Coalescence thickness of an island seed and its dependence on wetting

A metal seed that grows as separate islands on a liner becomes a connected layer when neighbouring islands meet. The mean thickness deposited at that moment follows from the island shape, the contact angle and the island spacing. This section derives it, shows how it changes with wetting, and then finds the larger thickness at which the last bare liner is covered.

1. Premises and conventions

(a) The liner surface is flat. The islands stand on a square array with nearest-neighbour spacing L, one island per cell of area L². No islands are added or lost during growth, so L stays fixed.

(b) All islands are equal. Each is a spherical cap, cut from a sphere of radius R by the liner plane.

(c) The contact angle θ is measured through the island, between the liner plane and the tangent to the island surface at its edge. Small θ means good wetting. The main result takes 0 < θ ≤ π/2.

(d) The mean thickness d is the deposited volume divided by the liner area. All deposited metal is in the islands, with the same density as a uniform film, so d = V/L², where V is the volume of one island before contact.

(e) The energies per area of the island surface, the bare liner surface and the interface are γ, γₛ and γᵢ. They are isotropic and constant. Gravity, strain energy and line energy are left out of the model.

Three lengths describe a cap: the sphere radius R, the base radius a and the central height H. Place the liner at z = 0. The sphere's centre then lies at z = −R cos θ, so that

a = R sin θ,  H = R(1 − cos θ).  (1)

Their ratio is written t:

t = H/a = (1 − cos θ)/sin θ = tan(θ/2).  (2)

2. Volume of one island

At height z the cap has a circular section whose squared radius is R² − (z + R cos θ)². Adding the sections from the liner to the top gives

V = π ∫₀ᴴ [R² − (z + R cos θ)²] dz.

Substitute s = z + R cos θ. The limits become R cos θ and R, and

V = π [R²s − s³/3], taken from s = R cos θ to s = R
 = (πR³/3)(2 − 3 cos θ + cos³ θ).

The polynomial factorises, because (1 − c)²(2 + c) = (1 − 2c + c²)(2 + c) = 2 − 3c + c³. Hence

V = (πR³/3)(1 − cos θ)²(2 + cos θ).  (3)

A second form uses the base radius. From (2), the half-angle identities are

sin θ = 2t/(1 + t²),  cos θ = (1 − t²)/(1 + t²),

and therefore

1 − cos θ = 2t²/(1 + t²),  2 + cos θ = (3 + t²)/(1 + t²).

Inserting these gives

(1 − cos θ)²(2 + cos θ)/sin³ θ = [4t⁴(3 + t²)/(1 + t²)³] · [(1 + t²)³/(8t³)] = t(3 + t²)/2.  (4)

With R = a/sin θ, equation (3) becomes

V = (πa³/6) t(3 + t²) = (π/6) H(3a² + H²).  (5)

3. How the interface energies set the angle

The contact angle can be obtained by minimising the energy of a cap at fixed volume. The curved area is 2πRH. Since a² = R² − (R − H)² = 2RH − H², this area equals π(a² + H²). Forming the base replaces bare liner by interface over an area πa². Relative to the bare liner, the energy is

F = πγ(a² + H²) − π(γₛ − γᵢ)a².  (6)

Differentiating (5) at constant V gives

2aH da + (a² + H²) dH = 0, so dH/da = −2aH/(a² + H²).

Use this in the derivative of (6):

dF/da = 2πa[γ − (γₛ − γᵢ)] + 2πγH dH/da
 = 2πa{γ[1 − 2H²/(a² + H²)] − (γₛ − γᵢ)}
 = 2πa{γ(a² − H²)/(a² + H²) − (γₛ − γᵢ)}.

The fraction (a² − H²)/(a² + H²) equals (1 − t²)/(1 + t²), which is the cosine of the cap's angle. The derivative vanishes when

γ cos θ = γₛ − γᵢ.  (7)

This is Young's equation. To see that it gives a minimum, note from (5) that t falls as a rises at fixed V. The cosine therefore rises with a, from −1 towards 1. For −γ < γₛ − γᵢ < γ, the derivative of F changes once, from negative to positive, and (7) marks the lowest energy among caps of the given volume.

The work of separation W is the energy per area needed to part island and liner along their interface. Parting removes the interface and creates two free surfaces, so

W = γ + γₛ − γᵢ = γ(1 + cos θ).  (8)

At fixed γ, stronger adhesion means larger W and smaller θ.

4. The condition of first contact

For θ ≤ π/2 the sphere's centre lies at or below the liner. The widest section of the island is then its base, and the whole island lies within the vertical cylinder of radius a. Islands whose centres are a distance L apart stay separate while 2a < L and meet at their bases when 2a = L. Pairs across the diagonal of a cell are √2 L apart, which is farther, so the nearest neighbours meet first.

The condition is reached at a definite thickness. Setting V = L²d in (5) gives

a³ = 6L²d/[πt(3 + t²)].

At fixed L and θ, the base radius increases steadily with d. First contact has a = L/2, or R = L/(2 sin θ). Writing h for the mean thickness at this point and using (3),

h = V/L² = (1/L²)(π/3)[L³/(8 sin³ θ)](1 − cos θ)²(2 + cos θ).

The result is

h = (πL/24)(1 − cos θ)²(2 + cos θ)/sin³ θ, for 0 < θ ≤ π/2.  (9)

By (4), the same thickness is

h = (πL/48) t(3 + t²), with t = tan(θ/2).  (10)

Before contact, the expression for a³ and equation (10) give a = (L/2)(d/h)^(1/3). The covered fraction of the liner is πa²/L² = (π/4)(d/h)^(2/3). At d = h it is π/4. The islands then form a connected array, joined at points, while the fraction 1 − π/4 of the liner is still bare.

The restriction on θ enters through the place of contact. For π/2 < θ < π, the sphere's centre lies above the liner and the widest section has radius R. Contact then occurs at R = L/2, and (3) gives

h = (πL/24)(1 − cos θ)²(2 + cos θ), for π/2 < θ < π.  (11)

The factor 1/sin³ θ is absent because the islands meet at their equators. Equations (9) and (11) both tend to πL/12 at θ = π/2, so the two branches join continuously.

5. Effect of wetting on first contact

Differentiate (10) at fixed L, using dt/dθ = (1 + t²)/2:

dh/dθ = (πL/48)(3 + 3t²)(1 + t²)/2 = (πL/32)(1 + t²)².

Since 1 + t² = 1/cos²(θ/2),

dh/dθ = (πL/32)/cos⁴(θ/2) > 0.  (12)

A smaller contact angle therefore lowers the thickness at first contact. The geometrical reason is contained in (5): at contact the base radius is fixed at L/2, and a flatter cap on that base holds less metal.

The same result can be written in terms of adhesion. Equation (8) gives cos θ = W/γ − 1, hence

t² = (1 − cos θ)/(1 + cos θ) = 2γ/W − 1.

Substitution in (10) yields

h = (πL/24)(1 + γ/W)√(2γ/W − 1), for γ ≤ W < 2γ.  (13)

Both factors that contain W fall as W rises. At fixed L and γ, stronger adhesion thus gives earlier contact.

The condition of fixed spacing matters. If two liners produce spacings L₁ and L₂ and half-angle tangents t₁ and t₂, the second gives the thinner connected layer when

L₂t₂(3 + t₂²) < L₁t₁(3 + t₁²).

A change of liner that lowers θ but increases L can therefore raise h. With N = 1/L² islands per area, (10) also shows that h is proportional to N^(−1/2) at fixed angle.

6. Thickness at which the bare liner disappears

A connected layer and a layer without holes are different conditions. To calculate the second, one more premise is needed for growth after contact.

(f) After contact the island centres stay in place. The film surface is the upper envelope of equal spherical caps, all with the same R and the original θ. Metal does not redistribute to smooth the junctions.

At horizontal distance r from its centre, a cap has height

z(r) = √(R² − r²) − R cos θ, for r ≤ a.  (14)

This height falls with r. In each square cell, the cap with the nearest centre is therefore the highest one, and that is the cap centred in the cell. The last points to be covered are the corners, at distance L/√2 from the centre. Holes disappear when

a = L/√2, or R = L/(√2 sin θ).  (15)

The mean thickness at closure, h_c, is the integral of (14) over one cell divided by L². Divide the cell into eight congruent triangles. In one of them the polar angle φ runs from 0 to π/4 and r runs from 0 to b = L/(2 cos φ). The radial integral is

∫₀ᵇ r√(R² − r²) dr = [R³ − (R² − b²)^(3/2)]/3.

The constant term −R cos θ in (14) contributes −R cos θ to the mean. Adding the eight triangles gives

h_c = [8/(3L²)] ∫₀^(π/4) {R³ − [R² − L²/(4 cos² φ)]^(3/2)} dφ − R cos θ,  (16)

with R taken from (15).

Closure comes after first contact. At fixed θ and r, wherever a cap covers the liner,

∂z/∂R = R/√(R² − r²) − cos θ > 0,

because the first term is at least 1 and cos θ < 1. Growth from a = L/2 to a = L/√2 raises the surface there and covers new liner, so h_c > h.

Better wetting also lowers h_c at fixed L. Write k = cot θ and use R² = a²(1 + k²) in (14):

z(r) = √(a² − r² + a²k²) − ak.

Multiplying and dividing by the sum of the two terms gives

z(r) = (a² − r²)/[√(a² − r² + a²k²) + ak].  (17)

At closure a is fixed at L/√2. Reducing θ increases k, which increases the denominator and lowers z at every point with r < a. The integral over the cell falls as well. Under premises (a) to (f), better wetting at fixed spacing therefore gives a thinner connected layer and a thinner layer without holes.

7. Numerical illustration: a model Cu seed on a Co liner

Take an assumed contact angle of 50° and an assumed island spacing of 15 nm. The results belong to this model.

The half-angle tangent is t = 0.4663. At first contact the base radius is L/2 = 7.50 nm, the sphere radius is 9.79 nm and the central height is tL/2 = 3.50 nm. Equation (9) gives the mean thickness

h = 1.47 nm.

At this thickness the covered fraction of the liner is 0.785, and the bare fraction is 0.215.

Equation (12) gives a slope of 0.0381 nm per degree at this angle. With the same spacing and a contact angle of π/2, first contact would require πL/12 = 3.93 nm. The better-wetting seed connects at 0.375 times that thickness.

For closure without redistribution, (15) gives a sphere radius of 13.8 nm, and (16) gives

h_c = 3.48 nm.

This is 2.36 times the thickness at first contact. In the model, the seed is a connected array with holes between h and h_c, and it covers the whole liner from h_c onward.

How does better wetting change the range of thickness in which the seed is connected but still has holes? The plot shows its two limits, h from (9) and h_c from (16), against the contact angle at a fixed spacing of 15 nm. As θ falls, both limits move to smaller thickness and the range between them narrows.

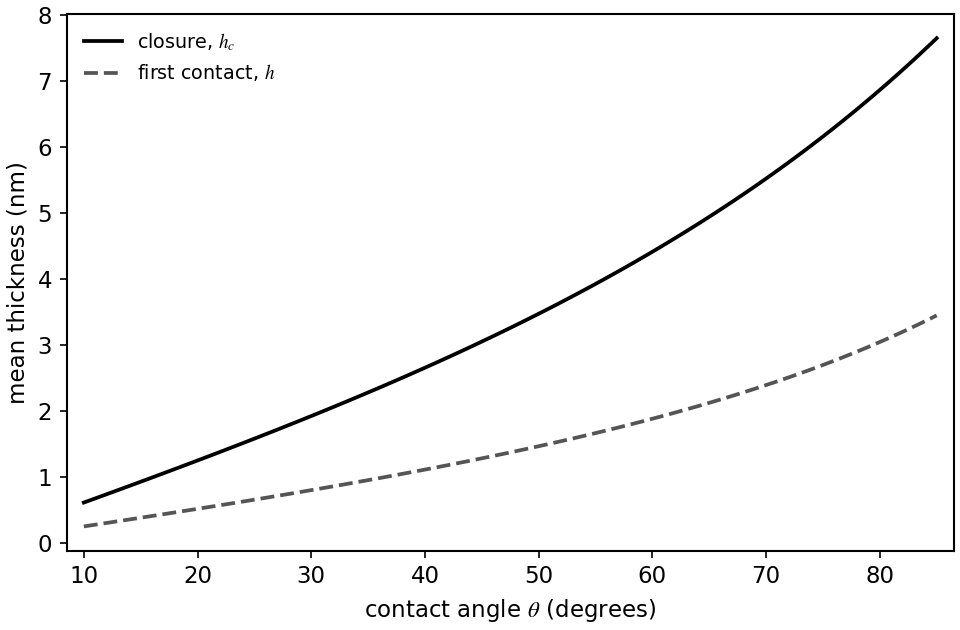

